# Simultaneous diagonalisation and complete sets of commuting observables

## Conventions

In Problems 1 to 4 the states form a complex vector space of finite dimension $d$, and operators are $d\times d$ matrices. A ket $|\psi\rangle$ is a column vector, the bra $\langle\psi|$ is its conjugate transpose, and $X_{ij}=\langle i|X|j\rangle$ is a matrix element in an orthonormal basis. The identity is $I$, and the commutator is $[A,B]=AB-BA$.

An observable is a Hermitian matrix, $A^\dagger=A$. We use the spectral theorem: a Hermitian matrix has real eigenvalues and an orthonormal basis of eigenvectors. The eigenvectors of one eigenvalue span its *eigenspace*, and the eigenvalue is *degenerate* if that space has dimension two or more.

Measurements are ideal and projective. If $Q$ is the orthogonal projector onto an eigenspace, a measurement on a normalised state $|\psi\rangle$ returns that eigenvalue with probability $\|Q|\psi\rangle\|^2$ and leaves a state proportional to $Q|\psi\rangle$. Successive measurements follow one another with no time evolution between them.

## Problem 1. What a vanishing commutator does to a matrix

Let $A$ be Hermitian and let $X$ be any operator. Show that $[A,X]=0$ if and only if $X$ maps each eigenspace of $A$ into itself.

**Solution.** Choose an orthonormal basis with $A|i\rangle=a_i|i\rangle$. The eigenvalues are real, so $\langle i|A=a_i\langle i|$, and

$$\langle i|[A,X]|j\rangle=(a_i-a_j)\,X_{ij}.\tag{1}$$

The commutator therefore vanishes if and only if $X_{ij}=0$ whenever $a_i\ne a_j$. Order the basis so that equal eigenvalues stand together. The condition then says that $X$ is block diagonal, with one block for each eigenspace of $A$, which is the claim.

Equation (1) places no restriction on the entries inside a block. If $X$ is Hermitian, each of its blocks is Hermitian too.

## Problem 2. A common eigenbasis

(a) Show that Hermitian matrices $A_1,\dots,A_m$ share an orthonormal eigenbasis if and only if they commute pairwise.

(b) In a model of three equivalent sites, $T$ couples each site to the other two with unit strength, and $S$ exchanges sites 1 and 2:

$$T=\begin{pmatrix}0&1&1\\1&0&1\\1&1&0\end{pmatrix},\qquad S=\begin{pmatrix}0&1&0\\1&0&0\\0&0&1\end{pmatrix}.$$

Find a common eigenbasis.

**Solution.** (a) If a common eigenbasis exists, all the matrices are diagonal in it. Diagonal matrices commute, and a commutator that vanishes in one basis vanishes in every basis.

For the converse, use induction on the number of matrices. The spectral theorem settles the case of one matrix. Suppose that $A_1,\dots,A_k$ are already diagonal in an orthonormal basis, and group the basis vectors by their lists of $k$ eigenvalues.

Two vectors from different groups differ in the eigenvalue of at least one of these matrices. Since $A_{k+1}$ commutes with that matrix, Eq. (1) makes its element between the two vectors zero. Thus $A_{k+1}$ consists of one Hermitian block per group.

Diagonalise each block by a unitary change of basis within its group. Each new vector combines vectors with the same list of eigenvalues, so it remains an eigenvector of $A_1,\dots,A_k$. It is now an eigenvector of $A_{k+1}$ as well, which completes the induction.

(b) Multiplication gives $ST=TS$, so the procedure of part (a) applies. The matrix $S$ has eigenvalue $-1$ on $(1,-1,0)/\sqrt2$, where $T$ also has eigenvalue $-1$. It has eigenvalue $+1$ on the plane spanned by $(1,1,0)/\sqrt2$ and $(0,0,1)$. In that plane the block of $T$ is

$$\begin{pmatrix}1&\sqrt2\\\sqrt2&0\end{pmatrix},$$

with eigenvalues $2$ and $-1$. Its eigenvectors complete the basis:

| Vector | Components | Eigenvalue of $S$ | Eigenvalue of $T$ |
|---|---|---|---|
| $u_1$ | $(1,1,1)/\sqrt3$ | $1$ | $2$ |
| $u_2$ | $(1,1,-2)/\sqrt6$ | $1$ | $-1$ |
| $u_3$ | $(1,-1,0)/\sqrt2$ | $-1$ | $-1$ |

Each matrix has a degenerate eigenvalue, yet the three pairs of eigenvalues are all different.

## Problem 3. Complete sets

Let $A_1,\dots,A_m$ be commuting observables. Call each list of eigenvalues $\lambda=(\lambda_1,\dots,\lambda_m)$ that occurs in their common basis a *label*. The vectors with that label span a joint eigenspace of dimension $d_\lambda$, with orthogonal projector $P_\lambda$. The set is *complete* if every $d_\lambda=1$. A *function* of the set is an operator

$$f(A_1,\dots,A_m)=\sum_\lambda f(\lambda)\,P_\lambda ,\tag{2}$$

where the $f(\lambda)$ are complex numbers.

(a) Write $P_\lambda$ as a polynomial in the observables.

(b) Show that the set is complete if and only if every operator that commutes with all its members is a function of them.

(c) Find the outcome of measuring all the members in succession.

(d) Apply part (b) to $S$ and $T$.

**Solution.** (a) Let $a$ run over the distinct eigenvalues of $A_k$ other than $\lambda_k$, and form

$$Q_k=\prod_{a\ne\lambda_k}\frac{A_k-aI}{\lambda_k-a},\qquad P_\lambda=Q_1Q_2\cdots Q_m .\tag{3}$$

An empty product means $I$. On an eigenvector of $A_k$ with eigenvalue $\lambda_k$, each factor of $Q_k$ equals 1. On an eigenvector with another eigenvalue, one factor is zero. So $Q_k$ projects onto the eigenspace of $\lambda_k$, and the product of all the $Q_k$ keeps the vectors with label $\lambda$ and removes the rest. Every function (2) is therefore a polynomial in the $A_k$.

(b) By Eq. (1), an operator $X$ commutes with all the $A_k$ if and only if it is block diagonal with respect to the joint eigenspaces. A block of size $d_\lambda$ has $d_\lambda^2$ free entries, so these operators form a space of dimension

$$\sum_\lambda d_\lambda^2 .\tag{4}$$

The functions (2) form a subspace of it with one free number per label. The two spaces coincide if and only if their dimensions agree, which means that every $d_\lambda=1$. In that case each label belongs to a single normalised vector $|\lambda\rangle$, up to a phase, and

$$X=\sum_\lambda\langle\lambda|X|\lambda\rangle\,P_\lambda .\tag{5}$$

The diagonal elements of $X$ are the values of the required function.

(c) Multiplying the conditional probabilities of the successive outcomes gives

$$\|Q_m\cdots Q_1|\psi\rangle\|^2=\|P_\lambda|\psi\rangle\|^2$$

for the list $\lambda$. The $Q_k$ commute, so the order of the measurements does not affect this probability. For a complete set the final state is $|\lambda\rangle$: the readings identify it, whatever the initial state was.

(d) The eigenspaces of $T$ have dimensions 1 and 2, so by Eq. (4) the operators commuting with $T$ form a space of dimension 5. The pair $\{S,T\}$ is complete and reduces this dimension to 3. The matrices $I$, $S$ and $T$ are linearly independent, so they span that space. For example, $ST=I-S+T$, as the three rows of the table confirm.

## Problem 4. Conserved quantities that do not commute

Let $H$ be a time-independent Hamiltonian, and call an operator *conserved* if it commutes with $H$. Suppose that

$$[H,A]=[H,B]=0,\qquad [A,B]\ne0 .$$

Show that $H$ has a degenerate level, and give a test that identifies such a level. Try the test on $H=T$.

**Solution.** By Problem 1, both $A$ and $B$ are block diagonal with respect to the eigenspaces of $H$. Their commutator is then block diagonal too, and each of its blocks is the commutator of the corresponding blocks of $A$ and $B$.

On a nondegenerate level these blocks are $1\times1$ matrices, which commute. Since $[A,B]\ne0$, at least one block must be larger, so $H$ has a degenerate level. The same argument gives the test:

$$H|\psi\rangle=E|\psi\rangle\ \text{ and }\ [A,B]|\psi\rangle\ne0\quad\Longrightarrow\quad E\text{ is degenerate}.\tag{6}$$

In the three-site model, let $S'$ exchange sites 2 and 3. Both $S$ and $S'$ commute with $T$, and applying the exchanges in the two orders gives

$$[S,S']\,u_3=\sqrt3\,u_2 .$$

The level $-1$ of $T$ is therefore degenerate. The level $2$ is nondegenerate, and $[S,S']u_1=0$. Noncommuting conserved quantities thus force some degeneracy without forcing it on every level.

## Problem 5. The bending mode of CO₂ and its conserved quantities

Model the molecule as three point masses O–C–O with an assumed linear equilibrium along a fixed $z$ axis. Stretching and end-over-end rotation are excluded from the model. In a bend, both oxygen atoms move by the same transverse vector $\mathbf u_{\rm O}$ and the carbon atom moves by $\mathbf u_{\rm C}$, with the centre of mass at rest. Define $(x,y)=\mathbf u_{\rm C}-\mathbf u_{\rm O}$ and $r^2=x^2+y^2$, and assume the potential $\kappa r^2/2$ with $\kappa>0$.

Find the energy levels. Then use Problem 4 to show that every excited level is degenerate.

**Solution.** The centre-of-mass condition $m_{\rm C}\mathbf u_{\rm C}+2m_{\rm O}\mathbf u_{\rm O}=0$ gives

$$\mathbf u_{\rm C}=\frac{2m_{\rm O}}{2m_{\rm O}+m_{\rm C}}\,(x,y),\qquad \mathbf u_{\rm O}=-\frac{m_{\rm C}}{2m_{\rm O}+m_{\rm C}}\,(x,y).$$

Summed over the three atoms, the kinetic energy is $\mu(\dot x^2+\dot y^2)/2$ and the angular momentum about the axis is $\mu(x\dot y-y\dot x)$, where

$$\mu=\frac{2m_{\rm O}m_{\rm C}}{2m_{\rm O}+m_{\rm C}} .$$

With $\omega=\sqrt{\kappa/\mu}$ we obtain a two-dimensional isotropic oscillator and its *vibrational angular momentum*:

$$H=\frac{p_x^2+p_y^2}{2\mu}+\frac12\mu\omega^2r^2,\qquad L_z=xp_y-yp_x .$$

Introduce the length $b=\sqrt{\hbar/(\mu\omega)}$ and ladder operators through

$$x=\frac{b}{\sqrt2}(a_x+a_x^\dagger),\qquad p_x=\frac{i\hbar}{\sqrt2\,b}(a_x^\dagger-a_x),$$

and likewise for $y$. They obey $[a_x,a_x^\dagger]=[a_y,a_y^\dagger]=1$, and operators of different directions commute. On the number states of one direction, $a|n\rangle=\sqrt n\,|n-1\rangle$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$. Substitution gives

$$H=\hbar\omega(N+1),\qquad N=a_x^\dagger a_x+a_y^\dagger a_y,$$

$$L\equiv L_z/\hbar=i(a_y^\dagger a_x-a_x^\dagger a_y).\tag{7}$$

The product states $|n_x,n_y\rangle_{xy}$ have energy $\hbar\omega(v+1)$, with $v=n_x+n_y=0,1,2,\dots$ We call the eigenspace with a given $v$ a *shell*.

The full state space has infinite dimension, so we take all operators to act on finite linear combinations of number states. Equation (1) still holds element by element, and any operator commuting with $H$ has one block per shell. Each shell has finite dimension, so Problems 2 to 4 apply shell by shell.

Now define two more observables,

$$D=a_x^\dagger a_x-a_y^\dagger a_y,\qquad K=a_x^\dagger a_y+a_y^\dagger a_x .$$

The first counts the excess of quanta along $x$ over those along $y$. Each term of $L$ and $D$ removes one quantum and adds one, so $[H,L]=[H,D]=0$.

The operator $a_x^\dagger a_y$ raises $D$ by 2, which means $[D,a_x^\dagger a_y]=2a_x^\dagger a_y$. Similarly $[D,a_y^\dagger a_x]=-2a_y^\dagger a_x$. Equation (7) then yields

$$[L,D]=2iK .\tag{8}$$

For $v\ge1$ we have $K|v,0\rangle_{xy}=\sqrt v\,|v-1,1\rangle_{xy}\ne0$, so test (6) shows that every excited level is degenerate. Counting the choices $n_x=0,\dots,v$ gives the degeneracy $v+1$.

## Problem 6. Two complete sets for the bend

(a) Show that $\{H,D\}$ and $\{H,L\}$ are both complete.

(b) Find the common eigenvectors of $H$ and $L$ in the shell $v=2$.

(c) Starting from $|2,0\rangle_{xy}$, measure $L$ and then $D$. What is the probability of recovering the initial value $D=2$?

**Solution.** (a) The eigenvalues of $H$ and $D$ fix $n_x+n_y$ and $n_x-n_y$. They therefore fix a single number state, and $\{H,D\}$ is complete.

For the second set, define circular ladder operators

$$a_\pm^\dagger=\frac{a_x^\dagger\pm ia_y^\dagger}{\sqrt2}.$$

They satisfy $[a_\pm,a_\pm^\dagger]=1$ and $[a_+,a_-^\dagger]=[a_+,a_-]=0$, so they describe two independent oscillators. Multiplying out gives $a_\pm^\dagger a_\pm=(N\pm L)/2$. Starting from the ground state $|0\rangle$, the orthonormal states

$$|v,\ell\rangle=\frac{(a_+^\dagger)^{n_+}(a_-^\dagger)^{n_-}}{\sqrt{n_+!\,n_-!}}\,|0\rangle$$

are thus eigenvectors of $N$ and $L$ with eigenvalues

$$v=n_++n_-,\qquad \ell=n_+-n_-=-v,\,-v+2,\,\dots,\,v .\tag{9}$$

Two-index kets without the subscript $xy$ refer to this basis. There are $v+1$ of them in a shell, so they span it, and each has a different $\ell$. Hence $\{H,L\}$ is complete. By Eq. (8) and Problem 2, no excited shell has a basis that diagonalises both $L$ and $D$.

(b) In the ordered basis $|2,0\rangle_{xy}$, $|1,1\rangle_{xy}$, $|0,2\rangle_{xy}$, the Hamiltonian is $3\hbar\omega I$ and

$$L=\sqrt2\begin{pmatrix}0&-i&0\\i&0&-i\\0&i&0\end{pmatrix},\qquad D=\begin{pmatrix}2&0&0\\0&0&0\\0&0&-2\end{pmatrix}.$$

The eigenvalues of $L$ are $2$, $0$ and $-2$, in agreement with Eq. (9). The eigenvectors are

$$|2,\pm2\rangle=\tfrac12|2,0\rangle_{xy}\pm\tfrac{i}{\sqrt2}|1,1\rangle_{xy}-\tfrac12|0,2\rangle_{xy},$$

$$|2,0\rangle=\tfrac1{\sqrt2}\left(|2,0\rangle_{xy}+|0,2\rangle_{xy}\right).$$

(c) The squared overlaps of these vectors with $|2,0\rangle_{xy}$ give the probabilities $1/4$, $1/2$ and $1/4$ for $\ell=2$, $0$ and $-2$. After each outcome, the same squared overlap is the probability of finding $D=2$. The total is

$$\left(\tfrac14\right)^2+\left(\tfrac12\right)^2+\left(\tfrac14\right)^2=\tfrac38 .$$

The energy remains $3\hbar\omega$ throughout, but measuring $L$ has destroyed the definite value of $D$.

## Problem 7. An anharmonic term as a function of the complete set

Let $\Pi_v$ project onto shell $v$, and extend the model to

$$H'=H+gW,\qquad W=\sum_v\Pi_v\,(r/b)^4\,\Pi_v ,$$

with an energy $g>0$. By degenerate perturbation theory, the eigenvalues of $H'$ are the energies of $H+g(r/b)^4$ to first order in $g$. Show without computing matrix elements that $W$ is a function of $H$ and $L$. Then find that function.

**Solution.** By construction $W$ has one block per shell, so it commutes with $H$. The relations $[L,x]=iy$ and $[L,y]=-ix$ give $[L,r^2]=0$. The operator $L$ also commutes with each $\Pi_v$, because it preserves the shells. Hence $[L,W]=0$.

The set $\{H,L\}$ is complete, so Problem 3 makes $W$ a function of its members. By Eq. (5), the diagonal elements $w(v,\ell)=\langle v,\ell|W|v,\ell\rangle$ determine the whole operator.

To find them, put $G=a_+a_-=(a_x^2+a_y^2)/2$. Then

$$(r/b)^2=N+1+G+G^\dagger .$$

The operator $G$ lowers $v$ by 2, and $G^\dagger$ raises it by 2. The terms of the square that return to the starting shell are $(N+1)^2+GG^\dagger+G^\dagger G$, so

$$w=(v+1)^2+(n_++1)(n_-+1)+n_+n_- .$$

Inserting $n_++n_-=v$ and $n_+n_-=(v^2-\ell^2)/4$ gives

$$w(v,\ell)=\tfrac12\left[3(v+1)^2+1-\ell^2\right].\tag{10}$$

The required function and the energies of $H'$ are therefore

$$W=\tfrac12\left[3\left(\frac{H}{\hbar\omega}\right)^2+I-L^2\right],$$

$$E(v,\ell)=\hbar\omega(v+1)+g\,w(v,\ell).\tag{11}$$

## Problem 8. Levels, labels and motion of the CO₂ model

Take $m_{\rm C}$ = 12 amu and $m_{\rm O}$ = 16 amu. Assume a bending stiffness $\kappa$ = 200 N/m and an anharmonic energy $g$ = 0.1 meV. The numerical results below belong to the model with these assumed parameters.

(a) Tabulate the levels of $H'$ up to $v=3$.

(b) Explain the remaining degeneracy by Problem 4.

(c) Follow the state $|2,0\rangle_{xy}$ in time, and decide which of $D$ and $L$ forms a complete set with $H'$.

**Solution.** (a) The formulas of Problem 5 give $\mu$ = 8.73 amu, $\hbar\omega$ = 77.32 meV and $b$ = 7.87 pm. Equations (10) and (11) then give the energies above the ground state:

| $v$ | $\ell$ | Number of states | $w$ | $E(v,\ell)-E(0,0)$ in meV |
|---|---|---|---|---|
| 0 | $0$ | 1 | 2 | 0 |
| 1 | $\pm1$ | 2 | 6 | 77.72 |
| 2 | $\pm2$ | 2 | 12 | 155.65 |
| 2 | $0$ | 1 | 14 | 155.85 |
| 3 | $\pm3$ | 2 | 20 | 233.77 |
| 3 | $\pm1$ | 2 | 24 | 234.17 |

The shell $v=2$ splits by $2g$ = 0.20 meV, and the shell $v=3$ by $4g$ = 0.40 meV.

(b) Let $M$ be the reflection $y\to-y$, so that $M|n_x,n_y\rangle_{xy}=(-1)^{n_y}|n_x,n_y\rangle_{xy}$. It leaves $N$ and $r^2$ unchanged and therefore commutes with $H'$. It reverses the sign of $a_y$, which gives $MLM=-L$ and exchanges $a_+^\dagger$ with $a_-^\dagger$. Since $M^2=I$,

$$[M,L]\,|v,\ell\rangle=2ML\,|v,\ell\rangle=2\ell\,|v,-\ell\rangle .$$

Both $M$ and $L$ are conserved, so test (6) makes every level with $\ell\ne0$ degenerate. The argument uses no value of $g$: the pairs $\pm\ell$ stay degenerate under any added term that preserves the shells and commutes with $L$ and $M$.

(c) In the Cartesian basis of Problem 6, the block of $W$ for $v=2$ is

$$W=14I-\tfrac12L^2=\begin{pmatrix}13&0&1\\0&12&0\\1&0&13\end{pmatrix}.$$

Its corner elements connect states with $D=2$ and $D=-2$, so $[H',D]\ne0$ by Eq. (1). The sum and the difference of these two states have $w=14$ and $w=12$. Applying $e^{-iH't/\hbar}$ to each and recombining gives, up to an overall phase,

$$|\psi(t)\rangle=\cos\frac{gt}{\hbar}\,|2,0\rangle_{xy}-i\sin\frac{gt}{\hbar}\,|0,2\rangle_{xy}.$$

The mean of $D$ is $2\cos(2gt/\hbar)$. Both quanta have moved from the $x$ direction to the $y$ direction after the time $\pi\hbar/(2g)$ = 10.3 ps. Meanwhile the probabilities of $\ell=2$, $0$ and $-2$ remain $1/4$, $1/2$ and $1/4$, because the projectors (3) of $L$ commute with $H'$.

The probabilities of $D=2$ and $D=-2$ swing in opposite phase between 0 and 1, trading places after 10.3 ps and returning to their initial values after 20.7 ps. The figure shows them for a single measurement at time $t$ on the state that starts as $|2,0\rangle_{xy}$, with $g$ = 0.1 meV. The horizontal lines are the probabilities found if the conserved quantity $L$ is measured instead.

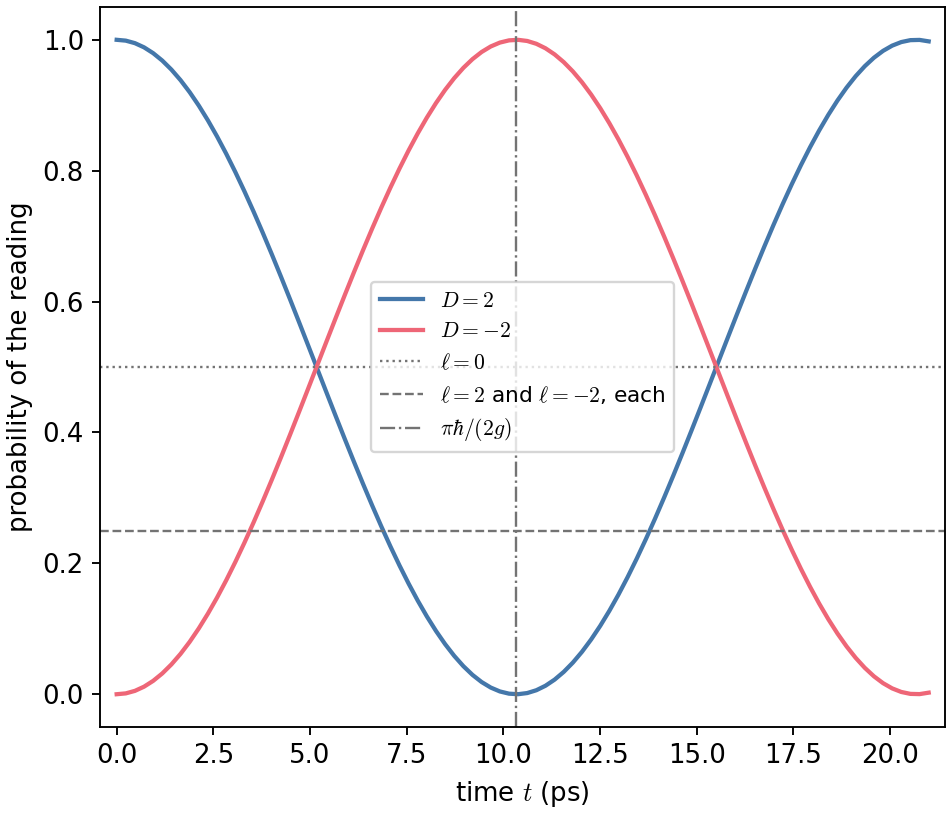

Thus $D$ and $H'$ have no common eigenbasis, whereas $L$ and $H'$ have the basis $|v,\ell\rangle$. At fixed $\ell$ and $g>0$, the energy (11) increases strictly with $v$, so the pair of readings $(E,\ell)$ identifies one state. The energy and the vibrational angular momentum form a complete set for the bending model, and every operator that commutes with both is a function of them.